Phonon-damped Rabi oscillations: the forgotten polaron shift

Model

A two-level model of an emitter in hexagonal BN starts in its ground state, with thermal phonons, and is driven from t = 0. With ħ = 1, θ = k_B T, N = σ₊σ₋ = (1 + σz)/2 and the rotating-wave approximation,

H = ε₀N + (Ω/2)σx + Σ ω_k b_k†b_k + N Σ g_k(b_k + b_k†).

Here ε₀ is the bare transition frequency minus the laser frequency. We assume J(ω) = Σ g_k² δ(ω − ω_k) = Aω³ exp(−ω²/ω_c²).

The transformation U = exp(NS), with S = Σ (g_k/ω_k)(b_k† − b_k), sends b_k to b_k − Ng_k/ω_k and σ₊ to σ₊e^S. It preserves the population P = ⟨N⟩. The thermal average of e^(±S) is B = exp[−φ(0)/2], where

φ(t) = ∫₀^∞ (J/ω²)[coth(ω/2θ) cos ωt − i sin ωt] dω.

Define Ω_R = BΩ.

The attempt (wrong)

(W1) "The displacement removes the linear coupling, so UHU† = ε₀N + (Ω/2)(σ₊e^S + σ₋e^(−S)) + Σ ω_k b_k†b_k."

(W2) "Averaging over phonons at ε₀ = 0 gives P = sin²(Ω_R t/2). Apart from damping, a pulse of length π/Ω_R inverts the emitter."

The symptom

Set Ω = 0. W1 makes ε₀ the lowest energy with N = 1. Yet in the original H, the phonon coherent state with amplitudes −g_k/ω_k has mean energy ε₀ − Δ, where

Δ = Σ g_k²/ω_k = ∫₀^∞ (J/ω) dω = √π Aω_c³/4 > 0.

A unitary transformation preserves the spectrum, so W1 violates the variational principle.

The faulty line

W1 drops the terms quadratic in g_k. Since N² = N, the phonon energy contributes +ΔN and the coupling −2ΔN. The detuning must be ε = ε₀ − Δ.

The mended derivation

Up to a constant, the transformed Hamiltonian is the free phonon part plus

H_S = (ε/2)σz + (Ω_R/2)σx,
V = (Ω/2)(Xσx + Yσy),

with X = cosh S − B and Y = i sinh S. Gaussian averaging gives ⟨X(t)X⟩ = B²(cosh φ − 1), ⟨Y(t)Y⟩ = B² sinh φ and no cross correlation.

Take φ(0) ≪ 1 and keep first order in φ (one phonon), which removes X. Use the Born–Markov and secular approximations, omitting Lamb shifts, for damping slow compared with θ, ω_c and the splitting η = √(ε² + Ω_R²).

The operator σy connects the eigenstates of H_S with a matrix element of modulus one. The downward (+) and upward (−) rates are, integrating over all t,

γ± = (Ω_R²/4) ∫ e^(±iηt) φ(t) dt = (π/4)(Ω_R/η)² J(η)[coth(η/2θ) ± 1].

With Γ = (γ₊ + γ₋)/2, the Bloch component along the axis of H_S relaxes at rate 2Γ to −r, where r = tanh(η/2θ). The transverse part precesses at η and decays at Γ. Projecting on z, with c = ε/η,

P(t) = ½[1 − cr + c(r − c)e^(−2Γt) − (1 − c²)e^(−Γt) cos ηt].

Resonance lies at ε₀ = Δ, where

P(t) = ½[1 − e^(−Γt) cos Ω_R t],
Γ = (π/4)J(Ω_R) coth(Ω_R/2θ).

For Ω_R ≪ θ, ω_c this becomes Γ ≈ (π/2)AθΩ_R².

Size of the error

Assume A = 0.002 ps² and ω_c = 10 ps⁻¹, and take T = 10 K and Ω = 0.2 ps⁻¹ (angular frequencies). The model gives φ(0) = 0.111, B = 0.946, Ω_R = 0.189 ps⁻¹ and Δ = 0.886 ps⁻¹ (0.583 meV). On resonance, 1/Γ = 6.78 ns.

With damping included, W1 predicts P = 0.999 at ε₀ = 0 after the pulse of 16.6 ps. The actual detuning there is −Δ, giving P = 0.0422: W1 overestimates by a factor of 24. Under continued driving, P tends to (1 − cr)/2 = 0.663 instead of ½. Lowering the laser frequency by Δ restores the resonant result.

Mending the detuning from ε₀ to ε = ε₀ − Δ shifts the whole resonance without changing its shape, as the plot of P against ε₀ shows for the pulse of 16.6 ps at T = 10 K and Ω = 0.2 ps⁻¹. The peak moves from ε₀ = 0 to Δ = 0.886 ps⁻¹, well beyond its width, which is of order Ω_R. A laser tuned to the peak predicted by W1 therefore meets only a weak side lobe of the true response.

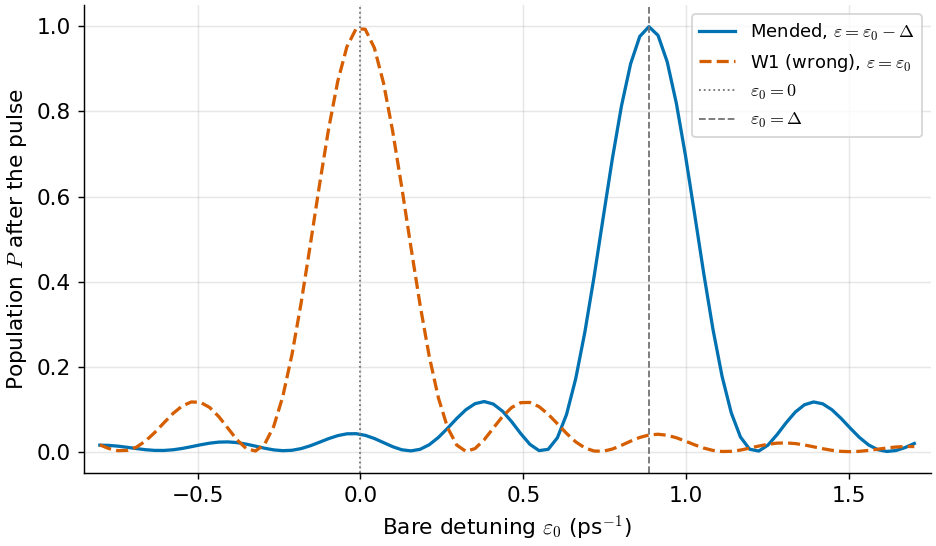

